# What a surface remembers of its growth cycles

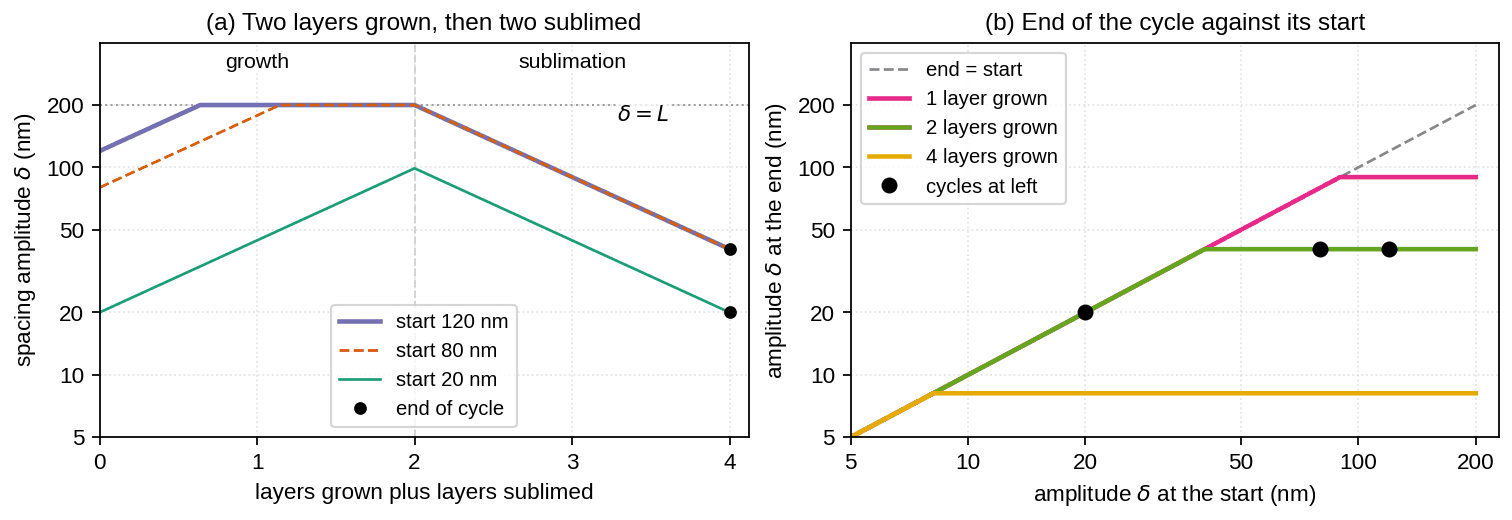

A model crystal surface is a staircase of straight steps with terraces alternately $L-\delta$ and $L+\delta$ wide, where $L=200$ nm. Steps don't repel each other. In growth, each terrace gives a fixed share of its atoms, more than half, to the step at its lower edge and the rest to the step at its upper edge; sublimation takes atoms from the steps in the same shares. Steps that meet move together while growth presses them together, and separate freely once sublimation begins. Each cycle grows some layers, then sublimes equally many.

## Exercise

1. In panel (a), follow the curve that starts at 20 nm. By what factor do two grown layers multiply $\delta$, and what do two sublimed layers do?
2. From what layer count onwards can the spacings no longer tell the 80 nm start from the 120 nm start? What has happened on the surface?
3. Each coloured curve in panel (b) has a corner. Explain its position, and calculate all three from your factor in part 1.
4. A surface starts at $\delta=120$ nm and passes through three cycles, growing 1, then 4, then 2 layers. Find the final $\delta$. Does the order of the cycles matter?

## Solution

**1.** The peak lies just below 100 nm, so two layers multiply $\delta$ by about $100/20=5$. The descent mirrors the rise: sublimation divides by the same factor. On the logarithmic axis both legs are straight, so each layer contributes an equal factor, $\sqrt5\approx2.2$.

**2.** From about 1.1 to 1.2 layers, where the dashed curve joins the solid one at $\delta=L$. The narrow terraces, of width $L-\delta$, have then closed on both surfaces. The steps travel in pairs and the spacings stay fixed as growth continues. Sublimation therefore starts from the same spacings in both cases, and can't recover two different pasts.

**3.** The corner marks the start that just reaches $\delta=L$ when growth ends. Dividing 200 nm by the growth factor gives

- 1 layer: $200/\sqrt5\approx89$ nm
- 2 layers: $200/5=40$ nm
- 4 layers: $200/5^2=8$ nm

These agree with the corners drawn. Smaller starts return unchanged, along the line "end = start". Larger ones all reach $L$ and come back to the corner value, which makes the curve flat.

**4.** Use each end value as the next start in panel (b). The one-layer cycle takes 120 nm to about 90 nm, and the four-layer cycle takes that to about 8 nm. For the two-layer curve, 8 nm lies on the sloping part, so it returns unchanged. The final value is **about 8 nm**.

The order doesn't matter. Each cycle replaces $\delta$ by the smaller of two numbers, its present value and that cycle's corner value. After any sequence, what remains is the smallest number among the start and all the corners. Repeating a cycle thus changes nothing further, and the surface can keep a record only of its *largest* cycle: if $\delta$ was cut down at all, its final value tells how many layers that cycle grew.